\section*{Sack's expansion of an arbitrary power of a distance}

\subsection*{Conventions}

Two points $\mathbf r_1$ and $\mathbf r_2$ lie at distances $r_1$ and $r_2$ from a common origin. The angle between the two vectors is $\theta$, with $x=\cos\theta$, and the separation of the points is $r_{12}=|\mathbf r_1-\mathbf r_2|$. The smaller radius is called $r_<$ and the larger one $r_>$. We make two premises: the exponent $n$ is real, and the radii differ, so that $t=r_</r_>$ lies in $0\le t<1$. The unknowns are the radial coefficients $R_{nl}$ in
\begin{equation}\label{eq:goal}
r_{12}^{\,n}=\sum_{l=0}^{\infty}R_{nl}(r_1,r_2)\,P_l(x).
\end{equation}

The rising factorial is $(\alpha)_k=\alpha(\alpha+1)\cdots(\alpha+k-1)$, with $(\alpha)_0=1$. For $|z|<1$, and $\gamma$ neither zero nor a negative integer, the Gauss hypergeometric function is
\begin{equation}\label{eq:gauss}
{}_2F_1(\alpha,\beta;\gamma;z)=\sum_{k=0}^{\infty}\frac{(\alpha)_k(\beta)_k}{(\gamma)_k\,k!}\,z^k .
\end{equation}
The Legendre polynomial $P_l$ has degree $l$ and parity $(-1)^l$, and it is normalised by $P_l(1)=1$. Its highest term is $2^l(1/2)_l\,x^l/l!$. It obeys the orthogonality relation and the differential equation
\begin{equation}\label{eq:legendre}
\int_{-1}^{1}P_lP_m\,dx=\frac{2\delta_{lm}}{2l+1},\qquad
\frac{d}{dx}\left[(1-x^2)\frac{dP_l}{dx}\right]=-l(l+1)P_l .
\end{equation}

\subsection*{Problem 1. Remove the length scale}

Show that the expansion \eqref{eq:goal} exists, and reduce each coefficient to a function of the single variable $t$.

\paragraph{Solution.}
The law of cosines gives $r_{12}^2=r_>^2(1-2tx+t^2)$. Therefore
\begin{equation}\label{eq:g}
r_{12}^{\,n}=r_>^{\,n}\,g_n(t,x),\qquad g_n(t,x)=(1-2tx+t^2)^{n/2}.
\end{equation}
At $t=0$ the function $g_n$ equals 1. For $0<t<1$ the bracket vanishes at $x=(1+t^2)/(2t)$, which exceeds 1, so $g_n$ is analytic in $x$ in a complex neighbourhood of the interval $[-1,1]$. By Neumann's expansion theorem, the Legendre series of such a function converges uniformly on that interval. Multiply the series by $P_l$, integrate over $x$ and use orthogonality:
\begin{equation}\label{eq:proj}
R_{nl}=r_>^{\,n}f_{nl}(t),\qquad
f_{nl}(t)=\frac{2l+1}{2}\int_{-1}^{1}g_n(t,x)\,P_l(x)\,dx .
\end{equation}
The larger radius sets the scale, and the dimensionless function $f_{nl}$ carries the dependence on the ratio of the radii.

\subsection*{Problem 2. Find the first term of each coefficient}

Determine which powers of $t$ can occur in $f_{nl}$, and calculate the coefficient of the lowest one.

\paragraph{Solution.}
The bracket in \eqref{eq:g} factorises as $(1-te^{i\theta})(1-te^{-i\theta})$. Raised to the power $n/2$, each factor has a binomial series that converges for $|t|<1$, with terms whose moduli do not depend on $\theta$. The power series of $g_n$ in $t$ therefore converges uniformly in $x$ and may be integrated term by term. Its coefficients can be read off at small $t$ from
\begin{equation}\label{eq:binom}
g_n(t,x)=\sum_{j=0}^{\infty}\frac{(-n/2)_j}{j!}\,(2tx-t^2)^j .
\end{equation}
On multiplying out the $j$th power, a term with $m$ factors of $-t^2$ contains $t^{j+m}x^{j-m}$. Hence $t^p$ is accompanied by the powers $x^p$, $x^{p-2}$, and so on down to $x$ or 1.

The polynomial $P_l$ is orthogonal to every polynomial of lower degree and to every polynomial of opposite parity. The integral \eqref{eq:proj} thus removes $t^p$ unless $p-l$ is even and non-negative, which leaves
\begin{equation}\label{eq:series}
f_{nl}(t)=\sum_{k=0}^{\infty}c_k(n,l)\,t^{l+2k}.
\end{equation}
The contribution to $c_0$ comes from the term $t^lx^l$ of \eqref{eq:binom}, whose coefficient is $2^l(-n/2)_l/l!$. From the highest term of $P_l$, the power $x^l$ equals $l!\,P_l/[2^l(1/2)_l]$ plus a polynomial of lower degree. The factors $2^l$ and $l!$ cancel, and
\begin{equation}\label{eq:c0}
c_0(n,l)=\frac{(-n/2)_l}{(1/2)_l}.
\end{equation}

\subsection*{Problem 3. Link neighbouring powers}

Apply the Laplacian to $r_{12}^{\,n}$ and obtain a recurrence for the coefficients $c_k$.

\paragraph{Solution.}
Hold the outer point fixed and differentiate with respect to the inner one. In spherical coordinates centred on the outer point, the function depends on the radial coordinate $r_{12}$ alone, so
\begin{equation}
\nabla^2r_{12}^{\,n}=\frac{1}{r_{12}^2}\frac{d}{dr_{12}}\left(n\,r_{12}^{\,n+1}\right)=n(n+1)\,r_{12}^{\,n-2}.
\end{equation}
Now write the same statement in spherical coordinates centred on the origin, with the polar axis through the outer point and lengths measured in units of $r_>$. The radial coordinate is then $t$, nothing depends on the azimuth, and
\begin{equation}
\frac{1}{t^2}\frac{\partial}{\partial t}\left(t^2\frac{\partial g_n}{\partial t}\right)
+\frac{1}{t^2}\frac{\partial}{\partial x}\left[(1-x^2)\frac{\partial g_n}{\partial x}\right]=n(n+1)\,g_{n-2}.
\end{equation}
Project this equation on $P_l$ as in \eqref{eq:proj}. Two integrations by parts move the angular operator onto $P_l$, and the boundary terms vanish with the factor $1-x^2$. The differential equation in \eqref{eq:legendre} then gives
\begin{equation}\label{eq:radial}
f_{nl}''+\frac{2}{t}f_{nl}'-\frac{l(l+1)}{t^2}f_{nl}=n(n+1)\,f_{n-2,l}.
\end{equation}
The operator on the left turns $t^{l+2k}$ into $t^{l+2k-2}$ times the factor
\begin{equation}
(l+2k)(l+2k+1)-l(l+1)=4k\left(k+l+\tfrac12\right).
\end{equation}
Insert \eqref{eq:series} on both sides of \eqref{eq:radial} and compare the coefficients of $t^{l+2k-2}$:
\begin{equation}\label{eq:rec}
c_k(n,l)=\frac{n(n+1)}{4k\,(k+l+\frac12)}\,c_{k-1}(n-2,l),\qquad k\ge1 .
\end{equation}

\subsection*{Problem 4. Sum the series}

Solve the recurrence \eqref{eq:rec} and write $R_{nl}$ in closed form.

\paragraph{Solution.}
Each use of the recurrence lowers $k$ by one and $n$ by two. After $k$ steps it reaches $c_0(n-2k,l)$, which is known because \eqref{eq:c0} holds for every real exponent. The denominators collected on the way multiply to $4^k\,k!\,(l+3/2)_k$. The numerators form two products,
\begin{align}
n(n-2)\cdots(n-2k+2)&=(-2)^k\left(-\tfrac n2\right)_k,\\
(n+1)(n-1)\cdots(n-2k+3)&=(-2)^k\left(-\tfrac{n+1}{2}\right)_k .
\end{align}
The two factors $(-2)^k$ cancel the $4^k$, so that
\begin{equation}
c_k(n,l)=\frac{\left(-\frac n2\right)_k\left(-\frac{n+1}{2}\right)_k}{k!\,\left(l+\frac32\right)_k}\;
\frac{\left(k-\frac n2\right)_l}{\left(\frac12\right)_l}.
\end{equation}
A rising product of $k+l$ factors can be split after $k$ factors or after $l$ factors. This gives $(-n/2)_k\,(k-n/2)_l=(-n/2)_l\,(l-n/2)_k$, and therefore
\begin{equation}
c_k(n,l)=\frac{\left(-\frac n2\right)_l}{\left(\frac12\right)_l}\;
\frac{\left(l-\frac n2\right)_k\left(-\frac{n+1}{2}\right)_k}{\left(l+\frac32\right)_k\,k!}.
\end{equation}
The second fraction is the coefficient of $z^k$ in a series of the form \eqref{eq:gauss}. Setting $z=t^2$ yields Sack's expansion, which is \eqref{eq:goal} with
\begin{equation}\label{eq:sack}
\boxed{R_{nl}=\frac{(-n/2)_l}{(1/2)_l}\,r_>^{\,n}\left(\frac{r_<}{r_>}\right)^{l}
{}_2F_1\!\left(l-\frac n2,\,-\frac{n+1}{2};\,l+\frac32;\,\frac{r_<^2}{r_>^2}\right).}
\end{equation}
None of the divisors in the derivation depends on $n$ or vanishes. The result therefore holds for every real $n$ and every angle, provided that $r_<<r_>$.

\subsection*{Problem 5. Work out the cases that terminate}

Find exponents for which one of the two series stops, and evaluate \eqref{eq:sack} for $n=-1$, $n=2$ and $n=1$.

\paragraph{Solution.}
If $m$ is a non-negative integer, $(-m)_k$ vanishes for $k>m$. For even $n\ge0$ the prefactor thus ends the sum over $l$ at $l=n/2$. For odd $n\ge-1$ the second parameter ends the hypergeometric series, which becomes a polynomial in $t^2$ of degree $(n+1)/2$.

For $n=-1$ the ratio of rising factorials and the hypergeometric function both equal 1. The result is the multipole expansion of the Coulomb potential,
\begin{equation}
\frac{1}{r_{12}}=\sum_{l=0}^{\infty}\frac{r_<^{\,l}}{r_>^{\,l+1}}\,P_l(x).
\end{equation}
For $n=2$ the coefficients are $R_{2,0}=r_>^2+r_<^2$ and $R_{2,1}=-2r_<r_>$, which restore the law of cosines.

For $n=1$ the prefactor telescopes to $(-1/2)_l/(1/2)_l=-1/(2l-1)$, and the hypergeometric series has two terms:
\begin{equation}
{}_2F_1\!\left(l-\tfrac12,-1;l+\tfrac32;t^2\right)=1-\frac{2l-1}{2l+3}\,t^2 .
\end{equation}
Multiplying the two by $r_>t^l$ gives the coefficient for the distance itself,
\begin{equation}
R_{1,l}=\frac{r_<^{\,l+2}}{(2l+3)\,r_>^{\,l+1}}-\frac{r_<^{\,l}}{(2l-1)\,r_>^{\,l-1}}.
\end{equation}

\subsection*{Problem 6. Specialise to the inverse sixth power}

Write the coefficients for $n=-6$ with their growth near $t=1$ factored out. Obtain the $l=0$ coefficient as a rational function, and check it by direct integration.

\paragraph{Solution.}
With $n=-6$, equation \eqref{eq:sack} gives
\begin{equation}\label{eq:six}
f_{-6,l}(t)=\frac{(3)_l}{(1/2)_l}\,t^l\,{}_2F_1\!\left(l+3,\tfrac52;l+\tfrac32;t^2\right).
\end{equation}
All three parameters are positive, so every $f_{-6,l}$ is positive and increasing for $0<t<1$. Euler's transformation, valid for $|z|<1$, reads
\begin{equation}
{}_2F_1(\alpha,\beta;\gamma;z)=(1-z)^{\gamma-\alpha-\beta}\,{}_2F_1(\gamma-\alpha,\gamma-\beta;\gamma;z).
\end{equation}
Here $\gamma-\alpha-\beta=-4$ for every $l$, and hence
\begin{equation}\label{eq:euler}
f_{-6,l}(t)=\frac{(3)_l}{(1/2)_l}\,\frac{t^l}{(1-t^2)^4}\,{}_2F_1\!\left(-\tfrac32,l-1;l+\tfrac32;t^2\right).
\end{equation}
For $l=0$ the second parameter is $-1$, and the hypergeometric factor reduces to $1+t^2$:
\begin{equation}\label{eq:mono}
f_{-6,0}(t)=\frac{1+t^2}{(1-t^2)^4}=1+5t^2+14t^4+\cdots .
\end{equation}
To check this, substitute $u=1-2tx+t^2$ in \eqref{eq:proj}:
\begin{equation}
f_{-6,0}(t)=\frac{1}{4t}\int_{(1-t)^2}^{(1+t)^2}\frac{du}{u^3}
=\frac{(1+t)^4-(1-t)^4}{8t\,(1-t^2)^4}.
\end{equation}
The numerator equals $8t(1+t^2)$, in agreement with \eqref{eq:mono}.

\subsection*{Problem 7. Average the attraction over a C$_{60}$ shell}

Model a C$_{60}$ molecule as $N=60$ equal attracting sites, spread uniformly over a sphere of assumed radius $a=0.35$~nm. An atom of a process gas is treated as a point at distance $r\ne a$ from the centre. Its pair energy with one site is $-C_6/r_{12}^6$, with an assumed coefficient $C_6=0.03$~meV\,nm$^6$. The pair energies add, and the model contains no other interaction. All numerical results below belong to this model.

Find the energy $U(r)$ and its limits at the centre, near the shell and far away. Beyond what distance does its magnitude exceed that for a point molecule by less than the fraction $\delta=0.05$?

\paragraph{Solution.}
Put the origin at the centre, so that $r_<$ and $r_>$ are the smaller and the larger of $r$ and $a$. The average over the shell is the integral $\frac12\int_{-1}^{1}dx$. By orthogonality it removes every term of \eqref{eq:goal} with $l\ge1$, leaving $U=-NC_6R_{-6,0}$. Equation \eqref{eq:mono} gives $R_{-6,0}=(r_>^2+r_<^2)/(r_>^2-r_<^2)^4$. This is symmetric in the two radii, so one formula covers the inside and the outside:
\begin{equation}\label{eq:shell}
\boxed{U(r)=-NC_6\,\frac{r^2+a^2}{(r^2-a^2)^4}.}
\end{equation}

At the centre every site is at distance $a$, and $U(0)=-NC_6/a^6=-979$~meV. Since $f_{-6,0}$ increases with $t=r/a$, the energy falls as the atom leaves the centre. The centre is thus a local maximum, and the attraction pulls an enclosed atom towards the wall.

At a small distance $d=|r-a|$ from the shell, $r^2+a^2$ tends to $2a^2$ and $|r^2-a^2|$ behaves as $2ad$. With the surface density of sites $\sigma=N/(4\pi a^2)$, the leading term as $d/a\to0$ is
\begin{equation}
U\simeq-\frac{NC_6}{8a^2d^4}=-\frac{\pi\sigma C_6}{2d^4}
=-\sigma C_6\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+d^2)^3}.
\end{equation}
The last integral sums the pair energies over an infinite plane, with $\rho$ the distance from the foot of the perpendicular. Close to the shell the atom therefore has the energy it would have above a flat sheet of the same density.

Outside the shell, compare $U$ with the energy $U_{\rm pt}=-NC_6/r^6$ of a point molecule that has all its sites at the centre. The ratio is $U/U_{\rm pt}=f_{-6,0}(a/r)=1+5a^2/r^2+\cdots$, which exceeds 1 and tends to 1 at large distance. Equation \eqref{eq:shell} gives these values:
\begin{center}
\begin{tabular}{cccc}
\hline
$r$ (nm) & $U$ (meV) & $U_{\rm pt}$ (meV) & $U/U_{\rm pt}$\\
\hline
0.7 & $-60.4$ & $-15.3$ & 3.95\\
1.0 & $-3.41$ & $-1.80$ & 1.89\\
2.0 & $-0.0328$ & $-0.0281$ & 1.17\\
\hline
\end{tabular}
\end{center}
Because $f_{-6,0}$ rises monotonically from 1 to infinity, the equation $f_{-6,0}(t)=1+\delta$ has one root in $0<t<1$, namely $t=0.0986$. The excess over the point-molecule value is below $\delta$ for $r>3.55$~nm, which is 10.1 shell radii.

The attraction outside the shell crosses over from the flat-sheet law at $d\ll a$ to the point-molecule law at $d\gg a$, and it lies between the two throughout. The figure shows $|U|$ from \eqref{eq:shell} and both limiting forms against $d=r-a$ on logarithmic axes, for $N=60$, $a=0.35$~nm and $C_6=0.03$~meV\,nm$^6$. The vertical line marks $d=3.20$~nm, beyond which the excess over the point-molecule value is below $\delta=0.05$.

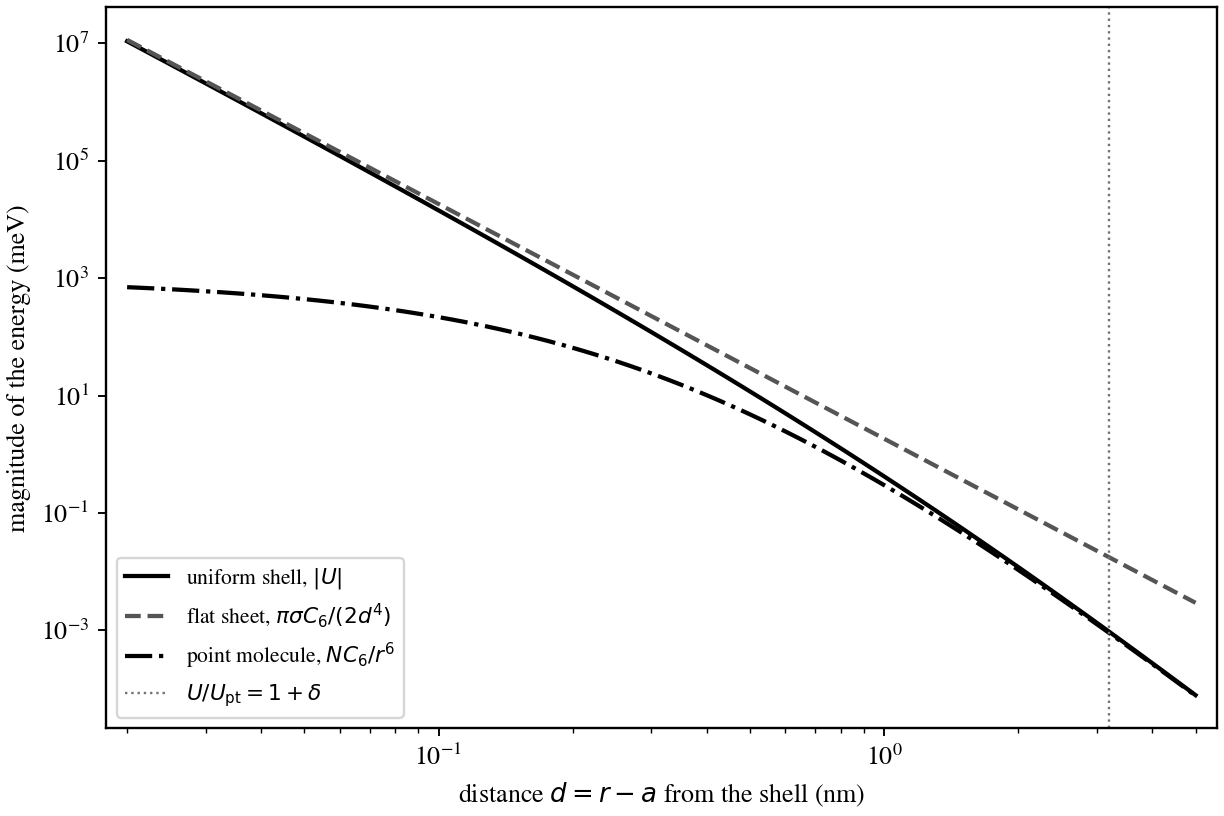

\subsection*{Problem 8. Restore the individual sites}

Keep $N$, $a$ and $C_6$, but place the sites at the corners of a regular truncated icosahedron, an assumed geometry constructed as follows. Let $\tau=(1+\sqrt5)/2$, and take the 12 vertices of an icosahedron as the cyclic permutations of $(0,\pm1,\pm\tau)$. For each ordered pair $\mathbf v,\mathbf w$ of adjacent vertices, put one site on the sphere in the direction of $2\mathbf v+\mathbf w$. Find the energy of the gas atom at $r=0.7$~nm on the ray through one vertex $\mathbf e$, and compare it with the uniform shell.

\paragraph{Solution.}
Let $x_i$ be the cosine of the angle between the atom and site $i$, seen from the centre. All sites have the same radius, so they share the same radial coefficients. Summing \eqref{eq:goal} over the sites and dividing by \eqref{eq:shell} gives
\begin{equation}\label{eq:cage}
\frac{U_{\rm cage}}{U}=1+\sum_{l=1}^{\infty}\Delta_l,\qquad
\Delta_l=Q_l\,\frac{f_{-6,l}(t)}{f_{-6,0}(t)},\qquad
Q_l=\frac1N\sum_{i=1}^{N}P_l(x_i).
\end{equation}
For $l\ge1$, each $P_l(x_i)$ averages to zero over the directions of the atom. The uniform-shell energy is therefore the orientational average of the cage energy, whatever the arrangement of the sites on the sphere.

For the assumed geometry, $\tau^2=\tau+1$ gives $|\mathbf v|^2=\tau+2$, and adjacent vertices have $\mathbf v\cdot\mathbf w=\tau$. It follows that $|2\mathbf v+\mathbf w|^2=9\tau+10$. Between $\mathbf e$ and $-\mathbf e$ lie an upper ring of five vertices with $\mathbf v\cdot\mathbf e=\tau$ and a lower ring of five with $\mathbf v\cdot\mathbf e=-\tau$. Each upper vertex is adjacent to $\mathbf e$, to two upper vertices and to two lower ones. The cosines are therefore $\pm\xi_1,\dots,\pm\xi_4$, where
\begin{equation}
(\xi_1,\xi_2,\xi_3,\xi_4)=\frac{(3\tau+4,\;3\tau+2,\;3\tau,\;\tau)}{\sqrt{(\tau+2)(9\tau+10)}},
\end{equation}
with 5, 5, 10 and 10 sites for each sign. Opposite signs cancel in $Q_l$ for odd $l$, while for even $l$
\begin{equation}
Q_l=\tfrac16\left[P_l(\xi_1)+P_l(\xi_2)+2P_l(\xi_3)+2P_l(\xi_4)\right].
\end{equation}
Inserting the cosines gives $Q_2=Q_4=Q_8=Q_{14}=0$. The remaining terms through $l=18$ follow from \eqref{eq:euler} at $t=a/r=0.500$. Each has the sign of its $Q_l$, because the functions \eqref{eq:six} are positive.
\begin{center}
\begin{tabular}{cccc}
\hline
$l$ & $Q_l$ & $\Delta_l$ & partial sum for $U_{\rm cage}/U$\\
\hline
6 & $0.0347$ & $0.0410$ & 1.0410\\
10 & $-0.0884$ & $-0.0187$ & 1.0223\\
12 & $-0.0612$ & $-0.0048$ & 1.0175\\
16 & $-0.0854$ & $-0.0008$ & 1.0167\\
18 & $0.1911$ & $0.0006$ & 1.0173\\
\hline
\end{tabular}
\end{center}
As a check, add the pair energies directly:
\begin{equation}
U_{\rm cage}=-C_6\sum_{i=1}^{N}\left(r^2+a^2-2arx_i\right)^{-3}=-61.5~\mathrm{meV}.
\end{equation}
This gives $U_{\rm cage}/U=1.0173$. At this position the discrete cage attracts more strongly than the uniform shell, by 1.7 percent in energy.

The first non-vanishing correction in \eqref{eq:cage} has $l=6$, and $f_{-6,l}$ begins with $t^l$. Along this ray, as $a/r\to0$,
\begin{equation}
\frac{U_{\rm cage}}{U}-1\simeq Q_6\,\frac{(3)_6}{(1/2)_6}\left(\frac ar\right)^6=4.31\left(\frac ar\right)^6 .
\end{equation}
At large distance the finite radius of the shell thus changes the point-molecule energy at relative order $(a/r)^2$, and the discreteness of the sites changes it at relative order $(a/r)^6$.